\textbf{Student:} A recoil of energy $E$ starts a cascade in a target of its own kind, and each moving atom loses some energy to electrons. Electronic stopping goes as $E^{1/2}$. Doesn't the total loss then go as $E^{1/2}$ times something trivial?

\textbf{Lecturer:} The something is a path length, and it depends on energy too. Let me fix the premises before we argue about exponents.

\begin{itemize}
\item All atoms are alike. A moving atom of energy $E$ can hand any energy $T$ with $0<T<E$ to an atom at rest. The differential cross section is
\begin{equation}
d\sigma = C\,E^{-m}\,T^{-1-m}\,dT ,\qquad \tfrac14<m<1 ,
\label{eq:sigma}
\end{equation}
with the same $C$ and $m$ at all energies in the cascade.
\item Electrons slow every moving atom continuously. The electronic stopping cross section is $S_e(E)=K E^{1/2}$, so the loss per path length is $\mathcal N S_e$, where $\mathcal N$ is the number of atoms per volume.
\item Collision partners are randomly placed and at rest. Binding is left out: the struck atom moves off with the full $T$, and the striking atom keeps $E-T$.
\end{itemize}

Let $\eta(E)$ be the mean energy that the whole cascade, starting atom and all recoils, gives to electrons. I take $\eta$ to be continuously differentiable for $E>0$, and I require
\begin{equation}
\frac{\eta(E)}{E}\to 0 \quad\text{as}\quad E\to 0 .
\label{eq:bc}
\end{equation}

\textbf{Student:} That last condition looks as if you were smuggling in the answer.

\textbf{Lecturer:} It fixes no exponent: every $E^s$ with $s>1$ satisfies it. You'll see shortly why we need it. First comes the balance. Let the atom travel a short path $dx$. It loses $\mathcal N S_e\,dx$ to electrons, and with probability $\mathcal N\,dx\,d\sigma$ it makes a collision with transfer $T$, after which two atoms carry on independently. To first order in $dx$,
\begin{equation}
\eta(E)=\mathcal N S_e\,dx+\mathcal N\,dx\!\int\! d\sigma\,\bigl[\eta(E-T)+\eta(T)\bigr]
+\Bigl(1-\mathcal N\,dx\!\int\! d\sigma\Bigr)\,\eta(E-\mathcal N S_e\,dx).
\end{equation}

\textbf{Student:} Your $\int d\sigma$ diverges at small $T$. The last bracket is meaningless.

\textbf{Lecturer:} So count collisions with $T>\tau$ first, and let $\tau\to0$ after the terms are combined. Expand $\eta(E-\mathcal N S_e\,dx)=\eta(E)-\mathcal N S_e\,\eta'(E)\,dx$, cancel $\eta(E)$ and divide by $\mathcal N\,dx$:
\begin{equation}
S_e(E)\,\bigl[1-\eta'(E)\bigr]=\mathcal L[\eta](E),\qquad
\mathcal L[\eta](E)=\int_0^E d\sigma\,\bigl[\eta(E)-\eta(E-T)-\eta(T)\bigr].
\label{eq:full}
\end{equation}
At small $T$ the difference $\eta(E)-\eta(E-T)$ is of order $T$, and $\eta(T)$ is at most of order $T$ by \eqref{eq:bc}. The integrand is therefore at most of order $T^{-m}$, which is integrable because $m<1$. The limit $\tau\to0$ exists.

Now try $\eta=E$ in \eqref{eq:full}. The left side vanishes because $\eta'=1$, and the right side vanishes because $E-(E-T)-T=0$. So the equation alone would allow all the energy to go to electrons. Condition \eqref{eq:bc} rules that solution out.

\textbf{Student:} Fair. How do you solve it?

\textbf{Lecturer:} Weak electronic stopping suggests dropping $\eta'$ against 1. Call the solution of the reduced equation $\eta_1$:
\begin{equation}
\mathcal L[\eta_1]=S_e=K E^{1/2}.
\label{eq:first}
\end{equation}
For a power $E^s$ with $s>1$, set $T=Et$. Then
\begin{equation}
\mathcal L[E^s]=C\,J(s)\,E^{s-2m},\qquad
J(s)=\int_0^1 t^{-1-m}\,\bigl[1-(1-t)^s-t^s\bigr]\,dt .
\label{eq:J}
\end{equation}
The exponent collects $-m$ from the prefactor, $-1-m$ from $T^{-1-m}$, $+1$ from $dT$ and $s$ from the bracket. Matching $E^{1/2}$ requires $s-2m=\tfrac12$, and matching the coefficients gives the amplitude:
\begin{equation}
\eta_1(E)=\frac{K}{C\,J(p)}\,E^{p},\qquad p=\tfrac12+2m .
\label{eq:eta1}
\end{equation}
This answers your first question. The nuclear stopping cross section is
\begin{equation}
S_n(E)=\int_0^E T\,d\sigma=\frac{C}{1-m}\,E^{1-2m},
\label{eq:Sn}
\end{equation}
so the characteristic path length $E/(\mathcal N S_n)$ grows as $E^{2m}$. Multiplied by $S_e\propto E^{1/2}$, it gives the exponent $p$.

\textbf{Student:} Is $J(p)$ positive? A negative energy loss would be awkward.

\textbf{Lecturer:} For $0<x<1$ and $s>1$ we have $x^s<x$. Hence $(1-t)^s+t^s<(1-t)+t=1$, the bracket in \eqref{eq:J} is positive, and $J(s)>0$. The condition $p>1$ means $m>\tfrac14$. At $m=\tfrac14$ we get $p=1$ and $J(p)=0$, so the amplitude in \eqref{eq:eta1} doesn't exist. That is where the lower limit on $m$ comes from. The upper limit came from convergence at small $T$.

We can also do the integral. Integrate by parts, with $-t^{-m}/m$ as the antiderivative of $t^{-1-m}$. At $t=1$ the bracket is zero. At $t\to0$ it is at most of order $t$, so its product with $t^{-m}$ vanishes. What remains is
\begin{equation}
J(s)=\frac{s}{m}\int_0^1 t^{-m}\bigl[(1-t)^{s-1}-t^{s-1}\bigr]dt
=\frac1m\left[\frac{\Gamma(1-m)\,\Gamma(s+1)}{\Gamma(s+1-m)}-\frac{s}{s-m}\right].
\label{eq:Jgamma}
\end{equation}
The first term is the beta integral $B(1-m,s)$ multiplied by $s$, with $s\,\Gamma(s)=\Gamma(s+1)$.

\textbf{Student:} I have two complaints. You guessed a power, and you threw away $\eta'$. Why should the true solution of \eqref{eq:full} look anything like $\eta_1$?

\textbf{Lecturer:} Both complaints yield to one comparison argument. Write the full equation as
\begin{equation}
\mathcal P[\eta]=S_e,\qquad \mathcal P[w]=S_e\,w'+\mathcal L[w].
\end{equation}
\emph{Claim: if $w/E\to0$ as $E\to0$ and $\mathcal P[w]\le0$ at all $E>0$, then $w\le0$.}

Suppose instead that $w(E_0)>0$ at some $E_0$. Let $g=w/E$, with $g(0)=0$. On $[0,E_0]$ the continuous function $g$ has a positive maximum, at some $E_*>0$. The bracket in $\mathcal L$ can be rearranged:
\begin{equation}
w(E_*)-w(E_*-T)-w(T)=(E_*-T)\bigl[g(E_*)-g(E_*-T)\bigr]+T\bigl[g(E_*)-g(T)\bigr].
\label{eq:split}
\end{equation}
Neither term is negative, since $g(E_*)$ is the maximum. For small $T$ the second term is positive, since $g(T)\to0$. So $\mathcal L[w](E_*)>0$.

\textbf{Student:} And the derivative? The maximum could sit at the end of the interval.

\textbf{Lecturer:} At an interior maximum $g'(E_*)=0$, and at the right end $g'(E_*)\ge0$. In both cases $w'(E_*)=g(E_*)+E_*\,g'(E_*)>0$. Therefore $\mathcal P[w](E_*)>0$, which contradicts the assumption. The claim is proved.

Apply it first to $w=\eta-\eta_1$. By \eqref{eq:first},
\begin{equation}
\mathcal P[\eta-\eta_1]=S_e-\bigl(S_e\,\eta_1'+S_e\bigr)=-S_e\,\eta_1'<0
\quad\Rightarrow\quad \eta\le\eta_1 .
\end{equation}

\textbf{Student:} An upper bound isn't a scaling law. Zero also lies below $\eta_1$.

\textbf{Lecturer:} Then we need a lower bound. Define $\eta_2$ as the response to the term we dropped, $\mathcal L[\eta_2]=S_e\,\eta_1'$. The right side is proportional to $E^{1/2+p-1}=E^{2m}$, so \eqref{eq:J} requires $s=4m$, which exceeds 1. Matching coefficients gives
\begin{equation}
\eta_2(E)=\frac{K^2\,p}{C^2\,J(p)\,J(4m)}\,E^{4m}.
\label{eq:eta2}
\end{equation}
Now take $w=(\eta_1-\eta_2)-\eta$:
\begin{equation}
\mathcal P[w]=\bigl(S_e\,\eta_1'+S_e\bigr)-\bigl(S_e\,\eta_2'+S_e\,\eta_1'\bigr)-S_e=-S_e\,\eta_2'<0
\quad\Rightarrow\quad \eta\ge\eta_1-\eta_2 .
\end{equation}
Together, the two bounds read
\begin{equation}
1-\frac{\eta_2}{\eta_1}\;\le\;\frac{\eta}{\eta_1}\;\le\;1,\qquad
\frac{\eta_2}{\eta_1}=\frac{K\,p}{C\,J(4m)}\,E^{2m-1/2}.
\label{eq:bounds}
\end{equation}
Since $m>\tfrac14$, the ratio $\eta_2/\eta_1$ goes to zero with $E$. Every solution that meets the premises therefore obeys
\begin{equation}
\boxed{\;\eta(E)\sim\frac{K}{C\,J(p)}\,E^{1/2+2m},\qquad
\frac{\eta(E)}{E}\propto E^{2m-1/2}\quad (E\to0)\;}
\label{eq:result}
\end{equation}
For $m=\tfrac13$ the energy lost to electrons goes as $E^{7/6}$ and the lost fraction as $E^{1/6}$.

\textbf{Student:} I'd have followed the starting atom alone and ignored its recoils. Same exponent, less work?

\textbf{Lecturer:} Same exponent, different amplitude. Let $h(E)$ be the starting atom's own loss to electrons, to first order in $K$. The recoil's term $\eta(T)$ drops out of the balance:
\begin{equation}
S_e=\int_0^E d\sigma\,\bigl[h(E)-h(E-T)\bigr],\qquad h(0)=0 .
\end{equation}
The power $E^p$ solves this too, with $J(p)$ replaced by
\begin{equation}
\int_0^1 t^{-1-m}\bigl[1-(1-t)^p\bigr]dt=J(p)+\int_0^1 t^{p-1-m}dt=J(p)+\frac{1}{m+\frac12}.
\end{equation}

\textbf{Student:} Could another solution start from $h(0)=0$?

\textbf{Lecturer:} No. The difference $d$ of two solutions has $d(0)=0$ and makes the integral vanish. If $d$ were positive somewhere, it would have a positive maximum on an interval starting at zero. There $d(E_*)-d(E_*-T)$ is never negative, and it is positive for $T$ near $E_*$, so the integral couldn't vanish. Exchanging the two solutions excludes negative values. The starting atom's share of the leading-order loss is thus
\begin{equation}
\frac{h}{\eta_1}=\frac{J(p)}{J(p)+1/(m+\frac12)} ,
\label{eq:share}
\end{equation}
independent of energy and of $K$. For $m=\tfrac13$ it is 0.283. The recoils account for more than half of the loss.

\textbf{Student:} Then give me numbers for W recoils in tungsten, between 10 and 100 keV.

\textbf{Lecturer:} I'll give you a model of such a cascade. Its two parameters are assumed: $m=\tfrac13$, and a ratio $r=S_e/S_n$ of 0.1 at 100 keV. The numbers belong to that model. From \eqref{eq:Sn},
\begin{equation}
r(E)=\frac{S_e}{S_n}=(1-m)\,\frac{K}{C}\,E^{2m-1/2},
\end{equation}
so $K/C$ can be eliminated from \eqref{eq:eta1} and \eqref{eq:bounds}:
\begin{equation}
\frac{\eta_1}{E}=\frac{r}{(1-m)\,J(p)},\qquad
\frac{\eta_2}{\eta_1}=\frac{p\,r}{(1-m)\,J(4m)} .
\label{eq:numbers}
\end{equation}
With $p=\tfrac76$ and $4m=\tfrac43$, equation \eqref{eq:Jgamma} gives $J(p)=0.474$ and $J(4m)=0.837$. The ratio $r$ scales as $E^{1/6}$, which gives this table:

\begin{center}
\begin{tabular}{lcc}
$E$ (keV) & 10 & 100 \\ \hline
$r=S_e/S_n$ & 0.0681 & 0.1 \\
upper bound $\eta_1/E$ & 0.215 & 0.316 \\
lower bound $(\eta_1-\eta_2)/E$ & 0.185 & 0.250 \\
upper bound $\eta_1$ (keV) & 2.15 & 31.6 \\
lower bound $\eta_1-\eta_2$ (keV) & 1.85 & 25.0
\end{tabular}
\end{center}

\textbf{Student:} The bounds are further apart at the higher energy. So the pure $E^{1/6}$ law isn't the full answer there.

\textbf{Lecturer:} Right. The leading fraction $\eta_1/E$ rises by a factor 1.47 between the two energies, exactly as $E^{1/6}$ demands. The relative gap $\eta_2/\eta_1$ rises by the same factor, from 0.142 to 0.209. At 100 keV the full model equation therefore puts between 25.0 and 31.6 keV into electrons. By energy conservation, between 68.4 and 75.0 keV stays in atomic motion.

Toward low energy both bounds on the lost fraction $\eta/E$ fall and draw together, leaving the full solution less and less room beside the leading law. They are plotted here against the recoil energy $E$, with $m=\tfrac13$ and $r$ fixed at 0.1 at 100 keV.

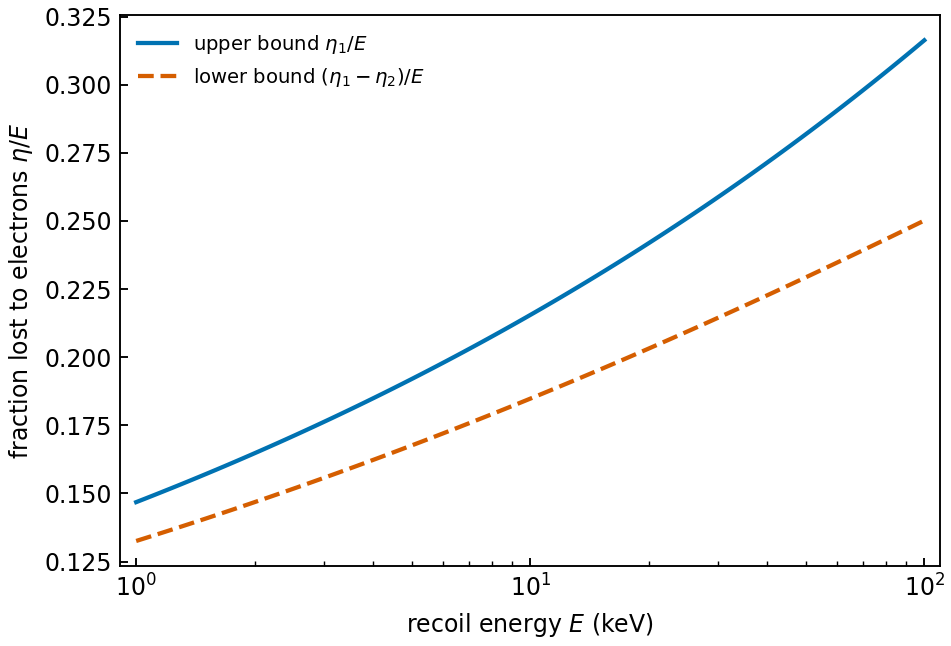

